\section*{The matrix sheath around a thin silicon rod}

A long silicon rod of radius $a=0.5$\,mm stands in a BF$_3$ doping plasma. At one instant its potential drops to $-V_0$ relative to the plasma, with $V_0=1$\,kV. How thick is the ion layer that the departing electrons uncover?

The model rests on these premises:
\begin{itemize}
\item The plasma contains electrons and singly charged positive ions, each with the assumed uniform density $n_0=0.01$\,\textmu m$^{-3}$ up to the rod. Negative ions are left out.
\item The electrons have left the layer completely, out to a sharp edge. The ions have not yet moved.
\item Beyond the edge the plasma is neutral and field-free, with potential $\phi=0$.
\item The rod is an equipotential, and it is long enough for the field to be radial.
\end{itemize}
Here $e>0$ is the elementary charge, and $V_0>0$.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong. Look for the line that spoils it.}

Let $x$ be the distance from the rod's surface and $s_0$ the thickness of the layer. Poisson's equation in the layer is written as
\begin{equation}
\frac{d^2\phi}{dx^2}=-\frac{e n_0}{\varepsilon_0}. \tag{W1}
\end{equation}
At the edge, $\phi(s_0)=0$ and $\phi'(s_0)=0$. Two integrations give
\begin{equation}
\frac{d\phi}{dx}=\frac{e n_0}{\varepsilon_0}(s_0-x),\qquad
\phi=-\frac{e n_0}{2\varepsilon_0}(s_0-x)^2. \tag{W2}
\end{equation}
Setting $\phi(0)=-V_0$ yields
\begin{equation}
s_0=\sqrt{\frac{2\varepsilon_0V_0}{e n_0}}
=\lambda_D\sqrt{\frac{2V_0}{T_e}},\qquad
\lambda_D=\sqrt{\frac{\varepsilon_0T_e}{e n_0}}, \tag{W3}
\end{equation}
where $T_e$ is the electron temperature in volts. For an assumed $T_e=3$\,V, the Debye length is $\lambda_D=0.129$\,mm. The temperature cancels from $s_0$.

The attempt therefore reports a thickness of $3.32$\,mm and a surface field of magnitude $2V_0/s_0=0.602$\,kV/mm. Both answers are wrong for this rod.

\subsection*{The symptom}

\textbf{Stop and predict.} The field vanishes at the outer edge. What must be the total charge of rod and layer together?

It must be zero, by Gauss's law. Test the attempt against this, per unit length of rod. The ions in a layer of thickness $s_0$ carry
\begin{equation}
Q_{\rm ion}=\pi e n_0\left[(a+s_0)^2-a^2\right].
\end{equation}
The surface field from (W2) has magnitude $e n_0s_0/\varepsilon_0$ and points into the rod, so the rod's charge has magnitude
\begin{equation}
|Q_{\rm rod}|=2\pi a\,e n_0s_0.
\end{equation}
The two should be equal, but their ratio is
\begin{equation}
\frac{Q_{\rm ion}}{|Q_{\rm rod}|}=1+\frac{s_0}{2a}=4.32.
\end{equation}
The attempt contradicts its own boundary condition.

\subsection*{The faulty line}

\textbf{Stop and predict.} Which of (W1), (W2) and (W3) fails first?

It is (W1). With $r=a+x$ the distance from the axis, Poisson's equation for a radial field reads
\begin{equation}
\frac{d^2\phi}{dr^2}+\frac1r\frac{d\phi}{dr}=-\frac{e n_0}{\varepsilon_0}.
\end{equation}
Line (W1) drops the second term, which describes field lines converging on the rod. For a flat electrode that term is absent. There (W1) to (W3) hold under the stated premises, with a field linear in $x$. Here the computed $s_0$ is $6.65$ times the radius, so the surface cannot be treated as flat across the layer.

\subsection*{The mended derivation}

Let the layer end at $r=b$, so that its true thickness is $s=b-a$. Write Poisson's equation as
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{d\phi}{dr}\right)=-\frac{e n_0}{\varepsilon_0}.
\end{equation}

\textbf{Stop and predict.} Will the field still be linear in the distance from the edge?

Multiply by $r$ and integrate from $r$ to $b$, using $\phi'(b)=0$:
\begin{equation}
\frac{d\phi}{dr}=\frac{e n_0}{2\varepsilon_0}\,\frac{b^2-r^2}{r}.
\end{equation}
The field is not linear: the factor $1/r$ strengthens it towards the rod. Since $\phi(b)-\phi(a)=V_0$, a second integration from $a$ to $b$ gives
\begin{equation}
V_0=\frac{e n_0}{2\varepsilon_0}\left[b^2\ln\frac ba-\frac{b^2-a^2}{2}\right].
\end{equation}
Keep $s_0$ as a shorthand for the planar length in (W3), and put $\beta=b/a$. Then
\begin{equation}
\boxed{\;\beta^2\ln\beta-\frac{\beta^2-1}{2}=\frac{s_0^2}{a^2},\qquad s=(\beta-1)a\;}
\end{equation}
The left side is zero at $\beta=1$, has the derivative $2\beta\ln\beta>0$ for $\beta>1$, and grows without bound. There is thus one solution with $\beta>1$. For the rod it is $\beta=5.87$, which gives
\begin{equation}
s=2.43\ \mathrm{mm}.
\end{equation}

The charges now balance. The surface field has magnitude
\begin{equation}
E_a=\frac{e n_0(b^2-a^2)}{2\varepsilon_0a},
\end{equation}
and $2\pi a\varepsilon_0E_a$ equals the ion charge $\pi e n_0(b^2-a^2)$ per unit length.

\subsection*{The size of the error}

\textbf{Stop and predict.} The planar formula misjudges both thickness and surface field. Do the two errors have the same sign?

They have opposite signs:

\begin{center}
\begin{tabular}{lcc}
\hline
 & planar, wrong & cylindrical \\
\hline
thickness (mm) & 3.32 & 2.43 \\
surface field (kV/mm) & 0.602 & 1.51 \\
\hline
\end{tabular}
\end{center}

The planar thickness is too large by $36.6$\,\%. The true surface field is $2.51$ times the planar one. The same factor applies to the number of uncovered ions per unit area of rod, because that number is $\varepsilon_0E_a/e$ in the cylinder and $n_0s_0$ in the planar formula. A layer of thickness $s_0$ around this rod would require $2.04$\,kV instead of the applied $1$\,kV.

The sign of the thickness error holds for every radius. With $u=s/a$, subtract $u^2$ from the left side of the boxed equation:
\begin{equation}
g(u)=(1+u)^2\ln(1+u)-\frac{(1+u)^2-1}{2}-u^2.
\end{equation}
Here $g(0)=g'(0)=0$ and $g''(u)=2\ln(1+u)>0$ for $u>0$. Hence $g>0$, so $s_0^2/a^2>u^2$ and $s<s_0$.

\subsection*{Try the other limit}

\textbf{Stop and predict.} Keep the plasma and the voltage, but take a rod of radius $50$\,mm. How far off is the planar thickness now?

For small $u$, the boxed equation becomes
\begin{equation}
u^2+\frac{u^3}{3}+O(u^4)=\frac{s_0^2}{a^2},
\end{equation}
and solving it order by order gives
\begin{equation}
s=s_0\left[1-\frac{s_0}{6a}+O\!\left(\frac{s_0^2}{a^2}\right)\right].
\end{equation}
The planar result returns as $s_0/a\to0$. For the thick rod, the full equation gives $s=3.29$\,mm, and the planar value is too large by $1.1$\,\%. Compare $s_0$ with the electrode's radius before using the planar formula; if $s_0$ is not much smaller, solve the boxed equation.

The layer thickness is plotted against the rod radius $a$, from the boxed equation and from the planar formula, with $V_0=1$\,kV and $n_0=0.01$\,\textmu m$^{-3}$ held fixed. The cylindrical thickness rises with the radius and approaches the planar value from below. Vertical lines mark the two rods, of radius $0.5$\,mm and $50$\,mm: the gap between the curves is wide at the first and almost closed at the second.

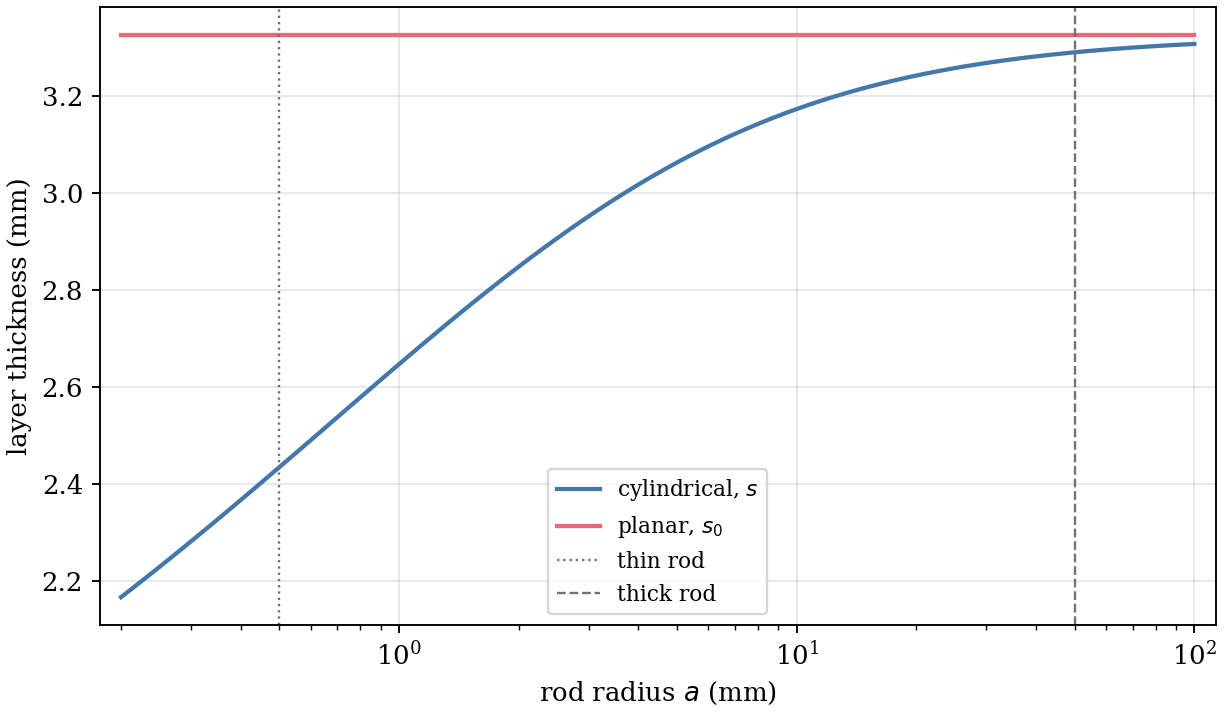

